Dear colleague,

Here is a worked problem on how many abrasive particles a pad contact can load fully, and on what happens to the removal rate when you supply more than that.

PROBLEM

Alumina spheres of diameter d = 200 nm and radius r = d/2 are trapped between a polishing pad and a tungsten film. You apply a nominal pressure P = 20 kPa and slide the pad at v = 1 m/s. The load passes through the pad's asperities. By a contact I mean the region under one asperity, including both the particles and the spaces between them. The density n counts particles per unit area of contact, not per unit area of wafer.

Four parameters are assumed: a mean contact pressure p = 10 MPa, independent of n and P; a pad hardness Hp = 100 MPa; a hardness Hw = 5 GPa for the tungsten surface in the slurry; and a fraction k = 0.01 of each groove's volume that leaves the film as debris. The numerical results therefore belong to this model and are not measured properties of tungsten or of a pad.

Take these premises.

1. The particles are rigid and identical, lie in a single layer and travel with the pad. Each indents the pad and grooves the film independently of the others.

2. The pad presses on the embedded surface of a sphere with the normal pressure Hp, up to the sphere's equator, and exerts no force beyond the equator. Between the particles its surface stays flat and parallel to the wafer.

3. The film presses with the normal pressure Hw on the front half of a sliding particle's indentation. The rear half faces the groove just cut and carries nothing.

4. The slurry carries no load, there is no adhesion, and tangential forces do not alter the normal forces.

Find (a) the greatest force one particle can carry and the indentation it then makes in the film; (b) the fraction of the load on the particles at n = 1 and 2 µm⁻², and the density at which that fraction reaches one; (c) the state of the contact at n = 6 µm⁻²; (d) the removal rate at these densities and at n = 12 µm⁻².

SOLUTION

(a) The force on one particle

Measure the polar angle ψ from the point of the sphere that lies deepest in the pad. A ring of width dψ has the area 2πr² sin ψ dψ, and the component of the pressure along the wafer normal is Hp cos ψ. Integrating from zero to the rim of the indentation at ψ₀ gives

F = ∫ Hp cos ψ · 2πr² sin ψ dψ = π Hp (r sin ψ₀)².

The force is thus the hardness times the projected area of the indentation. At a depth δ = r(1 − cos ψ₀) the squared rim radius is δ(d − δ), so

F = π Hp δ(d − δ) for δ ≤ d/2.  (1)

This rises with δ until the pad reaches the equator, and by premise 2 it stays constant at greater depth. I call a particle in that state fully loaded. It carries

F₀ = π d² Hp/4 = 0.0314 µm² × 100 MPa = 3.14 µN.  (2)

The same force presses the particle into the film. There the integral runs over half of each ring, so an indentation of radius a and depth w obeys

F = π a² Hw/2,  w = r − √(r² − a²).  (3)

Setting F = F₀ gives a₀ = r √(2Hp/Hw) = 20 nm and w₀ = 2.02 nm. The pad meets the wafer when δ = d − w. Since w₀ is less than d/2, this depth lies beyond the equator: wherever the pad touches the wafer, the particles are fully loaded.

(b) Sharing the load

The particles cover the fraction θ = nπd²/4 of a contact. If nF₀ < p, they cannot hold the pad off even when fully loaded, so the pad sinks until it rests on the wafer between them. Let q be the pressure that it exerts there. The balance of forces per unit area of contact reads

p = nF₀ + (1 − θ) q.  (4)

The first term is the particles' share. Dividing it by p gives their load fraction, and solving (4) gives the direct pressure:

f = nF₀/p = n π d² Hp/(4p),  (5)

q = p (1 − f)/(1 − θ).  (6)

At n = 1 µm⁻² we have

f = 1 µm⁻² × 3.14 µN / 10 MPa = 0.314,

with θ = 0.0314 and q = 7.08 MPa. At n = 2 µm⁻² the values are f = 0.628, θ = 0.0628 and q = 3.97 MPa. Each particle you add takes its force F₀ from the direct pad contact and leaves the force on the other particles unchanged.

This ends when f reaches one and q vanishes, at the saturation density

nₛ = p/F₀ = 4p/(π d² Hp) = 10 MPa / 3.14 µN = 3.18 µm⁻².  (7)

The coverage there is θₛ = p/Hp = 0.100. A close-packed layer of equal spheres covers π/(2√3) = 0.907, so the load runs out before the space does. Saturation within a single layer requires p/Hp to be no greater than this packing fraction, and our data meet that condition.

(c) Beyond saturation

At n = 6 µm⁻², equation (5) would give f = 1.88, and (6) would then make q negative. The pad would have to pull on the wafer, which premise 4 forbids. The particles therefore cannot all be fully loaded. Because no force is negative, the fully loaded ones number at most p/F₀ = nₛ per unit area, however the load is divided. Here that is at most the fraction nₛ/n = 0.531 of those present.

In our model the pad must then stand clear of the wafer, since touching it would load every particle fully. Identical spheres under a flat pad sink to the same depth and share the load equally:

f = 1,  F = p/n = F₀ nₛ/n for n > nₛ.  (8)

Inserting this force in (1) gives δ(d − δ) = (d²/4)(nₛ/n), whose root below d/2 is

δ = (d/2) [1 − √(1 − nₛ/n)].  (9)

Each particle now carries F = 1.67 µN and sits δ = 31.5 nm deep in the pad. From (3), its indentation in the film has a = 14.6 nm and w = 1.07 nm. The gap between pad and wafer is d − δ − w = 167 nm.

(d) The removal rate

To leading order in a/d, the sphere's surface lies y²/d above its lowest point at a lateral distance y. Integrating from y = −a to a gives the cross-section of the groove,

A = ∫ (a² − y²)/d dy = 4a³/(3d).  (10)

At full load A₀ = 53.3 nm². The circular segment, of area r² [arcsin(a/r) − (a/r) √(1 − a²/r²)], is larger by 1.2 percent for this deepest groove. I use (10) from here on.

Each particle removes the volume kAv per unit time. The contacts carry the whole applied load, so they occupy the fraction P/p of the wafer. The mean thickness removed per unit time is then

R = k (P/p) n v A.  (11)

By (3) and (10), A is proportional to F to the power 3/2. Below saturation F = F₀, and R is proportional to n. Above saturation F falls as 1/n, so the product nA falls as 1/√n. Hence

R = Rₛ n/nₛ for n ≤ nₛ,
R = Rₛ √(nₛ/n) for n ≥ nₛ.  (12)

To find the peak value Rₛ, put (7) and A₀ = (d²/6)(2Hp/Hw)^(3/2) into (11). Both d and p cancel:

Rₛ = [4√2/(3π)] k v (P/Hw) √(Hp/Hw)
= 0.600 × 0.01 × 1 m/s × 4.00 × 10⁻⁶ × 0.141
= 3.40 nm/s = 204 nm/min.  (13)

The results for the four densities and for saturation are:

n = 1 µm⁻²:  f = 0.314,  F = 3.14 µN,  R = 64 nm/min
n = 2 µm⁻²:  f = 0.628,  F = 3.14 µN,  R = 128 nm/min
nₛ = 3.18 µm⁻²:  f = 1,  F = 3.14 µN,  R = 204 nm/min
n = 6 µm⁻²:  f = 1,  F = 1.67 µN,  R = 148 nm/min
n = 12 µm⁻²:  f = 1,  F = 0.833 µN,  R = 105 nm/min

The highest density has a coverage of 0.377, so it still fits in a single layer, as premise 1 requires.

The density n is varied in the plot, which shows the removal rate (12) on logarithmic axes for d = 200 nm, P = 20 kPa, v = 1 m/s and the four assumed parameters, with points at the four densities of the problem. The rate rises while every particle is fully loaded and peaks at 204 nm/min at nₛ = 3.18 µm⁻². Beyond that, more particles share the same load, and their grooves shrink in cross-section faster than their number grows.

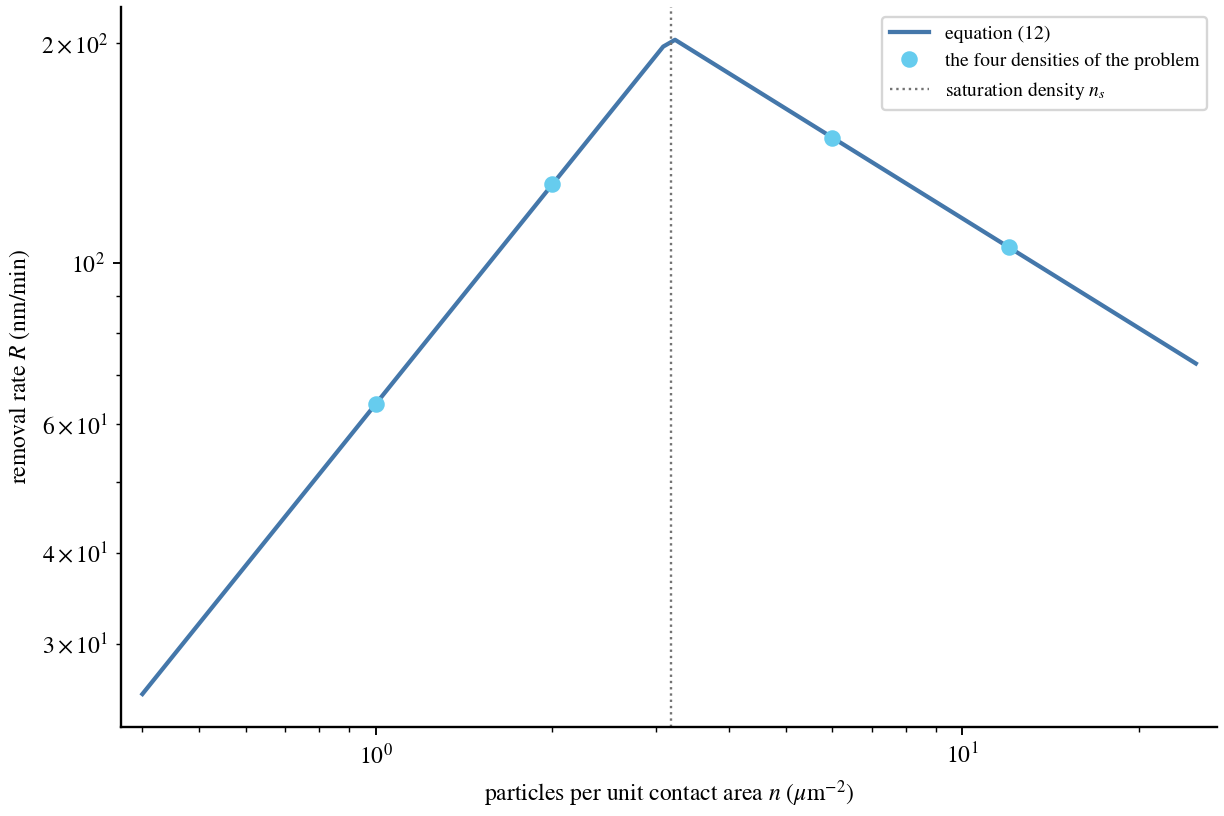

Under these premises, your plot of log R against log n will rise with slope 1 and then fall with slope −1/2, so that four times the saturation density gives half the peak rate. Raising P at fixed p enlarges the contact area and scales the whole curve without moving its peak. From the density at the peak and the particle diameter you can read off the ratio of contact pressure to pad hardness, p/Hp = nₛπd²/4.

With best wishes